Two-oscillator C₃: margin comments on limits and scaling

C₃ = ħα₀g₀ω₀ωₛ / [8(ω₀ + ωₛ)]

**At "C₃": what is assumed.** A molecule at height z above a flat half-space has the energy U = −C₃/z³. The premises are zero temperature, a local surface response, leading order in the polarisability, and z much smaller than c/ω₀ and c/ωₛ. Then

C₃ = (ħ/4π) ∫₀^∞ α(iξ) g(iξ) dξ, with g = (ε − 1)/(ε + 1).

Here α is a polarisability volume (Gaussian convention), averaged over uniformly distributed orientations. The two model responses are α = α₀/(1 + ξ²/ω₀²) and g = g₀/(1 + ξ²/ωₛ²).

**At "ω₀ωₛ/(ω₀ + ωₛ)": the missing integral.** Partial fractions give

1/[(ξ² + ω₀²)(ξ² + ωₛ²)] = [1/(ξ² + ω₀²) − 1/(ξ² + ωₛ²)] / (ωₛ² − ω₀²).

Since ∫₀^∞ dξ/(ξ² + ω²) = π/(2ω), multiplication by ω₀²ωₛ² yields (π/2)ω₀ωₛ/(ω₀ + ωₛ). The prefactor ħ/4π turns π/2 into ħ/8. At ωₛ = ω₀ the partial fractions are undefined, but the direct integral is πω₀/4, which agrees with the closed form.

**At the dimensions: what they leave open.** α₀ is a volume and ħω₀ an energy, so C₃ is energy × volume. The six quantities C₃, ħ, α₀, g₀, ω₀ and ωₛ contain three independent dimensions and form three groups: C₃/(ħω₀α₀), g₀ and r = ωₛ/ω₀. Dimensions leave their relation free; the integral fixes it:

C₃/(ħω₀α₀) = (g₀/8) r/(1 + r).

C₃ is linear in α₀ and in g₀ at fixed frequencies, so neither has a crossover of its own.

**At "fast surface", r ≫ 1: where the 8 comes from.**

C₃ = (ħα₀g₀ω₀/8)(1 − 1/r + …).

A surface that responds at once gives a dipole d the image energy −g₀(dₓ² + d_y² + 2d_z²)/(16z³). An isotropic oscillator in its ground state has ⟨dₓ²⟩ = ⟨d_y²⟩ = ⟨d_z²⟩ = ħω₀α₀/2. The bracket averages to 2ħω₀α₀, and the leading term follows.

**At "slow surface", r ≪ 1: why the correction is linear.**

C₃ = (ħα₀g₀ωₛ/8)(1 − r + …).

Expanding α in powers of ξ² under the integral suggests a correction of order r², but its coefficient diverges. Write instead α/α₀ = 1 − ξ²/(ω₀² + ξ²). With ξ = ω₀t, the subtracted part of the integral is

α₀g₀ω₀r² ∫₀^∞ t² dt/[(1 + t²)(r² + t²)] = α₀g₀ω₀r² π/[2(1 + r)].

Divided by the leading integral, α₀g₀ω₀rπ/2, this is r/(1 + r), hence r at first order. The correction comes from ξ near ω₀, where the expansion of α fails.

**At "crossover": where it lies.** The two leading terms meet at r = 1, where C₃ is half of either. The slow-surface term exceeds C₃ by the factor 1 + r, the fast-surface term by 1 + 1/r. An excess of at most one tenth therefore requires r ≤ 1/10 or r ≥ 10. The local exponents are

∂ln C₃/∂ln ωₛ = 1/(1 + r), ∂ln C₃/∂ln ω₀ = r/(1 + r).

**At "crossover": the full result and its limits.** C₃/(ħω₀α₀g₀) is plotted against r = ωₛ/ω₀ at fixed α₀, g₀ and ω₀, together with the two leading terms. The full result stays below both: it follows the slow-surface term at small r, bends over gradually around r = 1, where the two terms meet at twice its value, and approaches the constant fast-surface term at large r.

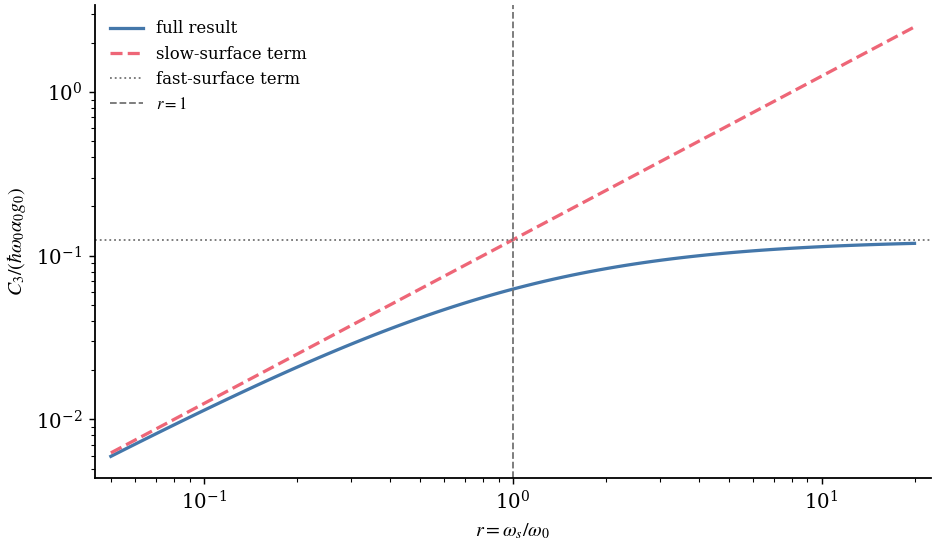

**At "C₃ grows with ω₀": what is held fixed.** The statement holds at fixed α₀. At fixed oscillator strength, α₀ = A/ω₀² with constant A, and C₃ falls as ω₀⁻¹ for ω₀ ≪ ωₛ and as ω₀⁻² for ω₀ ≫ ωₛ.

**At "g₀": it is tied to ωₛ.** Let ε(iξ) = 1 + χ/(1 + ξ²/ωₜ²). Then

g₀ = χ/(χ + 2), ωₛ = ωₜ√(1 + χ/2).

At fixed ωₜ, small χ gives

C₃ = [ħα₀χω₀ωₜ/(16(ω₀ + ωₜ))] [1 − χ/2 + χω₀/(4(ω₀ + ωₜ)) + …],

and large χ gives

C₃ = (ħα₀ω₀/8)[1 − (ω₀/ωₜ)√(2/χ) + …].

The asymptotes of g₀, χ/2 and 1, meet at χ = 2. The frequencies cross at χ = 2(ω₀²/ωₜ² − 1), provided ω₀ > ωₜ.

**At "N₂ on HfO₂": numbers for a model.** The following parameters are assumed, so the results belong to the model: α₀ = 2 Å³, ħω₀ = 15 eV, ħωₜ = 10 eV and electronic χ = 3.

g₀ = 0.600
ħωₛ = 15.8 eV
r = 1.05
C₃ = 1.15 eV Å³
slow-surface leading term: 2.37 eV Å³
fast-surface leading term: 2.25 eV Å³
frequency crossover: χ = 2.50

The model lies within a tenth of r = 1, so both frequencies matter almost equally. At z = 4 Å, U = −18.0 meV; c/ωₛ is 125 Å, more than ten times z.

**At "static ε": a trap for oxides.** Add to g a lattice term gₗ/(1 + ξ²/ωₗ²), with assumed gₗ = 0.3 and ħωₗ = 0.08 eV. Because the integral is linear in g, this term adds ħα₀gₗω₀ωₗ/[8(ω₀ + ωₗ)], or 0.52 % of the electronic C₃. Putting g₀ + gₗ in place of g₀ while keeping ωₛ would add 50 %: it lets the lattice respond at electronic frequencies.